\section*{Why does summing electron holograms over energy remove the twin image, and how fine must the steps be?}

I have an Auger hologram of Cu(001) at a kinetic energy of 914 eV. I transform the modulation $\chi$ over emission directions,
\begin{equation}
U_k(\mathbf r)=\int \chi(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d\Omega ,
\label{eq:U}
\end{equation}
and an atom at $\mathbf R$ gives me a spot at $\mathbf R$ and a second one at $-\mathbf R$. In the crystal $-\mathbf R$ may be an atomic site too, so I cannot tell the two apart by looking. I was told to multiply by $e^{-ikr}$, to sum over $N$ equally spaced wave numbers, and to keep the step $\Delta k$ below $\pi/R_{\max}$. Where do the suppression factor and the limit on the step come from? I would like two derivations that do not lean on each other, and a list of what each one assumes.

\section*{Answer}

Define the energy-averaged image
\begin{equation}
\Phi(\mathbf r)=\frac1N\sum_{j=0}^{N-1}e^{-ik_jr}\,U_{k_j}(\mathbf r),\qquad
k_j=k_c+\Bigl(j-\frac{N-1}{2}\Bigr)\Delta k ,
\label{eq:Phi}
\end{equation}
with $r=|\mathbf r|$ and $k_c$ the centre of the series. The image term at $\mathbf R$ keeps its full weight, and the twin term at $-\mathbf R$ is multiplied by a factor of modulus $|D_N|$, where
\begin{equation}
D_N=\frac{\sin(N\,\Delta k\,R)}{N\sin(\Delta k\,R)} .
\label{eq:D}
\end{equation}
The modulus returns to 1 at $R=\pi/\Delta k$, which is the origin of the limit on the step.

The kinetic energy of an Auger electron is fixed by the energy levels of the atom and does not follow the photon energy. One Auger line therefore supplies one value of $k$. The series in (\ref{eq:Phi}) can be taken with photoelectrons from one core level, whose kinetic energy rises one for one with the photon energy.

\subsection*{The hologram both derivations start from}

Use the time factor $e^{-i\omega t}$, put the emitter at the origin, and let it send out the isotropic wave $e^{ikr}/r$. An atom at $\mathbf R$ receives the amplitude $e^{ikR}/R$ and scatters it isotropically with amplitude $f=|f|e^{i\delta}$, taken as independent of $k$ over the series. Far away in the direction $\mathbf n=\mathbf k/k$, the distance to the atom is $r-\mathbf n\cdot\mathbf R$, so the total wave is
\begin{equation}
\frac{e^{ikr}}{r}\left[1+\frac fR\,e^{ikR-i\mathbf k\cdot\mathbf R}\right].
\end{equation}
Let $\chi$ be the squared modulus of the bracket minus the two separate intensities $1$ and $|f|^2/R^2$. What remains is the interference,
\begin{equation}
\chi(\mathbf k)=\frac1R\left[f\,e^{ikR-i\mathbf k\cdot\mathbf R}+f^*e^{-ikR+i\mathbf k\cdot\mathbf R}\right].
\label{eq:chi}
\end{equation}
The second term is there because an intensity is real. It is the source of the twin.

\subsection*{Derivation 1: integrate over angle, then sum a geometric series}

Insert (\ref{eq:chi}) in (\ref{eq:U}) and integrate over the full sphere. Both terms need the same integral. With the polar axis along a vector $\mathbf s$ and $\mu$ the cosine of the polar angle,
\begin{equation}
\int e^{ik\mathbf n\cdot\mathbf s}\,d\Omega=2\pi\int_{-1}^{1}e^{iks\mu}\,d\mu=4\pi\,\frac{\sin ks}{ks}\equiv4\pi\,j_0(ks).
\end{equation}
The first term of $\chi$ has $\mathbf s=\mathbf r-\mathbf R$ and the second has $\mathbf s=\mathbf r+\mathbf R$. Hence
\begin{equation}
U_k(\mathbf r)=\frac{4\pi}{R}\left[f\,e^{ikR}j_0(k|\mathbf r-\mathbf R|)+f^*e^{-ikR}j_0(k|\mathbf r+\mathbf R|)\right].
\label{eq:U1}
\end{equation}
Since $|j_0|\le1$ with equality at zero argument, the first term peaks at $\mathbf R$ and the second at $-\mathbf R$. The peaks have equal height and opposite phases, $kR+\delta$ and $-kR-\delta$. A single energy gives their moduli no way to differ.

The phases do differ in how they run with $k$. Both points lie at the distance $r=R$ from the emitter, so both are multiplied by $e^{-ikR}$. Averaging over the series gives
\begin{align}
\Phi(\mathbf R)&=\frac{4\pi}{R}\left[f+\frac{f^*}{N}\sum_j e^{-2ik_jR}j_0(2k_jR)\right],
\label{eq:PhiR}\\
\Phi(-\mathbf R)&=\frac{4\pi}{R}\left[\frac{f^*}{N}\sum_j e^{-2ik_jR}+\frac fN\sum_j j_0(2k_jR)\right].
\label{eq:PhimR}
\end{align}
In each line the first term belongs to the peak at that point, and the second is the tail of the other peak. Because $|j_0(x)|\le1/x$, each tail is at most $|f|/(2k_{\min}R)$ inside its bracket, with $k_{\min}$ the smallest wave number of the series.

The twin term is a geometric series with ratio $q=e^{-2i\Delta kR}$. Its first member is $e^{-2ik_cR}\,e^{i(N-1)\Delta kR}$, and
\begin{equation}
\frac{1-q^N}{1-q}=e^{-i(N-1)\Delta kR}\,\frac{\sin(N\Delta kR)}{\sin(\Delta kR)} .
\end{equation}
The two phase factors containing $N-1$ cancel, so
\begin{equation}
\frac1N\sum_je^{-2ik_jR}=e^{-2ik_cR}\,D_N .
\label{eq:mean}
\end{equation}
This is the suppression factor (\ref{eq:D}), accompanied by a phase that does not change its modulus.

The limit on the step follows from the zeros of the denominator. When $\Delta kR$ is a multiple of $\pi$, every member of the series has the same phase and $|D_N|=1$. To keep this from happening for any scatterer with $0<R\le R_{\max}$, one needs
\begin{equation}
\Delta k<\frac{\pi}{R_{\max}} .
\label{eq:step}
\end{equation}
This condition excludes a complete revival, but just below $R=\pi/\Delta k$ the factor is still close to 1. A guaranteed reduction needs a margin at both ends. If $N\ge2$ and
\begin{equation}
\frac{\pi}{N\Delta k}\le R\le\frac{\pi}{\Delta k}-\frac{\pi}{N\Delta k},
\label{eq:window}
\end{equation}
then $\sin(\Delta kR)\ge\sin(\pi/N)$, and since the numerator is at most 1 in modulus,
\begin{equation}
|D_N|\le\frac{1}{N\sin(\pi/N)} .
\label{eq:bound}
\end{equation}
The lower end of (\ref{eq:window}) sets the total span $N\Delta k$, and the upper end sets the step.

\subsection*{Derivation 2: multipoles, parity and Poisson summation}

This route treats the hologram as a set of multipoles and the energy series as a sampled function. It starts again from (\ref{eq:chi}).

The Rayleigh expansion of a plane wave is
\begin{equation}
e^{ik\mathbf n\cdot\mathbf r}=\sum_{l=0}^{\infty}(2l+1)\,i^l j_l(kr)\,P_l(\mathbf n\cdot\hat{\mathbf r}) .
\label{eq:ray}
\end{equation}
Applied to both terms of (\ref{eq:chi}), it gives $\chi=\sum_l(2l+1)c_lP_l(\mathbf n\cdot\hat{\mathbf R})$ with
\begin{equation}
c_l=\frac{j_l(kR)}{R}\left[(-i)^lf\,e^{ikR}+i^lf^*e^{-ikR}\right].
\end{equation}
Multiply this by (\ref{eq:ray}) and integrate. The orthogonality relation
\begin{equation}
\int P_l(\mathbf n\cdot\hat{\mathbf R})\,P_{l'}(\mathbf n\cdot\hat{\mathbf r})\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{ll'}P_l(\cos\gamma),
\end{equation}
where $\gamma$ is the angle between $\mathbf r$ and $\mathbf R$, leaves a single sum:
\begin{equation}
U_k(\mathbf r)=\frac{4\pi}{R}\sum_l(2l+1)\,j_l(kR)\,j_l(kr)\,P_l(\cos\gamma)\left[f\,e^{ikR}+(-1)^lf^*e^{-ikR}\right].
\label{eq:U2}
\end{equation}
The twin is now a matter of parity. Replacing $\mathbf r$ by $-\mathbf r$ multiplies $P_l(\cos\gamma)$ by $(-1)^l$, which exchanges the roles of the two terms in the bracket.

To find the peak heights, take (\ref{eq:ray}) with $\mathbf r=\mathbf R$. The mean over the sphere of its squared modulus, and the mean of its plain square, are
\begin{equation}
\sum_l(2l+1)\,j_l^2(kR)=1,\qquad
\sum_l(-1)^l(2l+1)\,j_l^2(kR)=\frac{\sin2kR}{2kR}.
\label{eq:sums}
\end{equation}
The first sum holds for any argument. By the Cauchy--Schwarz inequality and $|P_l|\le1$, the sum multiplying $f e^{ikR}$ in (\ref{eq:U2}) therefore never exceeds 1 in modulus, and it reaches 1 at $\mathbf r=\mathbf R$. By parity, the sum multiplying $f^*e^{-ikR}$ reaches 1 at $-\mathbf R$. The second sum in (\ref{eq:sums}) is the tail that each peak leaves at the position of the other.

Multiplication by $e^{-ikR}$ makes the image term at $\mathbf R$ equal to $f$ at every $k$, so its average is $f$. The twin term at $-\mathbf R$ becomes $f^*g(k)$ with $g(k)=e^{-2ikR}$, sampled at the points $k_j$. Set $g$ to zero outside the interval of length $N\Delta k$ centred on $k_c$. The ends of this interval lie half a step beyond the outermost samples, so $g$ is smooth at every grid point. Poisson's summation formula, with symmetric partial sums over $m$, then reads
\begin{equation}
\frac1N\sum_jg(k_j)=\frac{1}{N\Delta k}\sum_{m=-\infty}^{\infty}\int_{k_c-N\Delta k/2}^{k_c+N\Delta k/2}e^{-2ikR}\,e^{2\pi im(k-k_0)/\Delta k}\,dk ,
\end{equation}
where $k_0=k_c-(N-1)\Delta k/2$ is the first sample. Substituting $k=k_c+\kappa$ turns each integral into an elementary one over $\kappa$, and
\begin{equation}
\frac1N\sum_jg(k_j)=e^{-2ik_cR}\sum_{m=-\infty}^{\infty}(-1)^{m(N-1)}\,\frac{\sin[N(\Delta kR-m\pi)]}{N(\Delta kR-m\pi)} .
\label{eq:replica}
\end{equation}
The term $m=0$ is the average over a continuous band of wave numbers. The others are copies of it, centred on $R=m\pi/\Delta k$, and they are the price of sampling. The first copy has its centre outside the imaged sphere if $\pi/\Delta k>R_{\max}$, which is condition (\ref{eq:step}).

To close the sum, use $\sin[N(\Delta kR-m\pi)]=(-1)^{mN}\sin(N\Delta kR)$. The signs combine to $(-1)^m$, and the partial-fraction expansion
\begin{equation}
\frac{1}{\sin x}=\sum_{m=-\infty}^{\infty}\frac{(-1)^m}{x-m\pi}
\end{equation}
with $x=\Delta kR$ turns (\ref{eq:replica}) into $e^{-2ik_cR}D_N$. This is the same factor as before, obtained without a geometric series.

\subsection*{Numbers for a series around your energy}

Take 914 eV as the kinetic energy inside the crystal and use $E=\hbar^2k^2/2m$, with $m$ the electron mass. Then $k_c=15.49$ \AA$^{-1}$. Let the model crystal have a scatterer at an assumed distance $R=2.5$ \AA{} with an assumed scattering phase $\delta=0.5$ rad. Choose $N=13$, $\Delta k=0.2$ \AA$^{-1}$ and $R_{\max}=10$ \AA.

The series runs from 778 to 1060 eV. Its steps are equal in $k$, so they widen in energy as $k$ grows. Equation (\ref{eq:D}) gives $|D_N|=0.0345$ for the scatterer at 2.5 \AA{} and 0.0645 for one at $R_{\max}$. With the tail of the image included, the modulus of $\Phi(-\mathbf R)$ for the nearer scatterer is 0.0342 in units of $4\pi|f|/R$.

The window (\ref{eq:window}) extends from 1.21 to 14.5 \AA, and inside it the bound (\ref{eq:bound}) is 0.321. The full twin returns at $\pi/\Delta k=15.7$ \AA. Doubling the step would bring that distance down to 7.85 \AA, inside the sphere to be imaged.

What does doubling the step do to the twins in the outer part of the imaged sphere? The plot shows $|D_N|$ against the scatterer distance up to $R_{\max}$, with $N=13$ held fixed, for $\Delta k=0.2$ and 0.4 \AA$^{-1}$. With the smaller step the twin stays weak throughout this range, whereas with the doubled step it returns to full strength at 7.85 \AA.

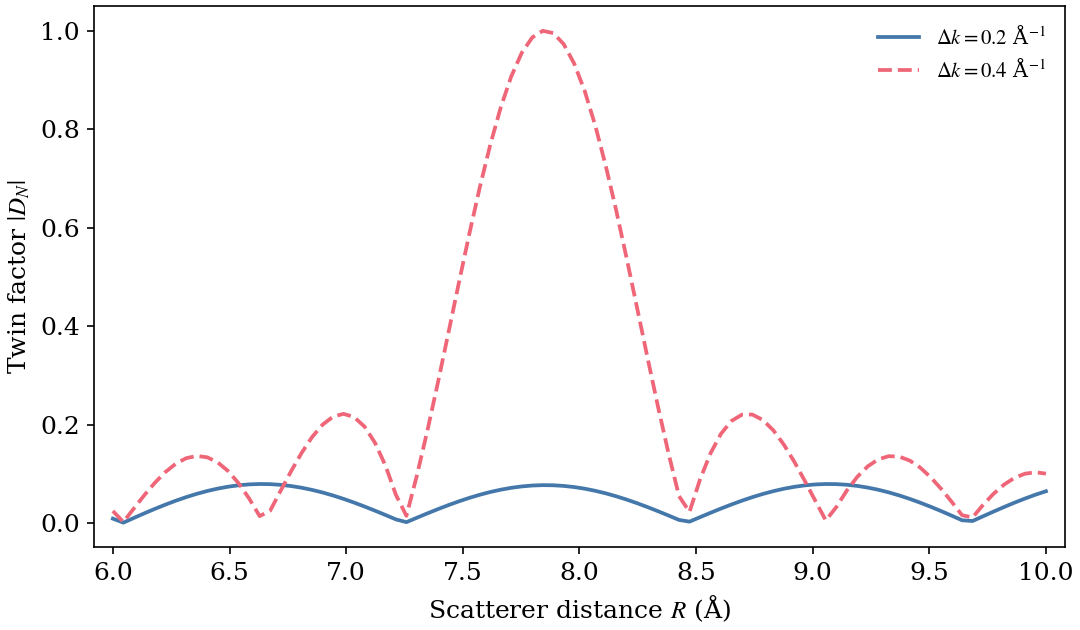

\subsection*{When an atom really sits at $-\mathbf R$}

In an ideal (001) layer of an fcc crystal, the in-plane neighbours of an emitter come in pairs at $\pm\mathbf R$. Add the two holograms and drop the interference between the two scattered waves, which is of second order in $|f|/R$. At one energy, (\ref{eq:U1}) and its mirror image give
\begin{equation}
U_k(\pm\mathbf R)=\frac{4\pi|f|}{R}\,2\cos(kR+\delta)\left[1+j_0(2kR)\right].
\label{eq:pair}
\end{equation}
Each atom's image interferes with the other atom's twin, and both spots vanish together when the cosine is zero. In the model at 914 eV, the modulus of (\ref{eq:pair}) is 0.0980 in units of $4\pi|f|/R$. A weak spot in a single-energy image is therefore no proof that the site is empty.

After averaging, each site carries its own image plus the suppressed twin of its partner:
\begin{equation}
\Phi(\pm\mathbf R)=\frac{4\pi}{R}\left[f+f^*e^{-2ik_cR}D_N+t\right],\qquad |t|\le\frac{|f|}{k_{\min}R},
\end{equation}
where $t$ collects the tails. For the same model pair the modulus is now 0.960 in the same units. The averaged spots at $\mathbf R$ and $-\mathbf R$ then represent two atoms.

\subsection*{What each route assumes}

\textbf{Both routes} take an isotropic emitted wave, single scattering, and an amplitude $f$ that depends neither on angle nor on $k$. They also take $k$ as known at each energy, and the wave as undamped on its way.

\textbf{Derivation 1} needs the full sphere for the peak shapes and tails in (\ref{eq:U1}). It does not need it for $D_N$. At $\mathbf r=\pm\mathbf R$ the exponent of the matching term no longer depends on $\mathbf n$, so a detector covering a solid angle $\Omega_d$ replaces $4\pi$ by $\Omega_d$ in both peak terms and leaves their ratio alone. The tails do change. Equal spacing enters only when the geometric series is summed. For any other set of wave numbers, the twin factor is the left side of (\ref{eq:mean}).

\textbf{Derivation 2} needs the full sphere from the outset, because the orthogonality of the Legendre polynomials rests on it. It needs equal spacing for Poisson's formula, symmetric summation over $m$, and a value of $\Delta kR$ that is not a multiple of $\pi$ in the last step. At such a multiple, (\ref{eq:replica}) still holds: one copy contributes modulus 1 and the others contribute zero, which is the complete revival of the twin.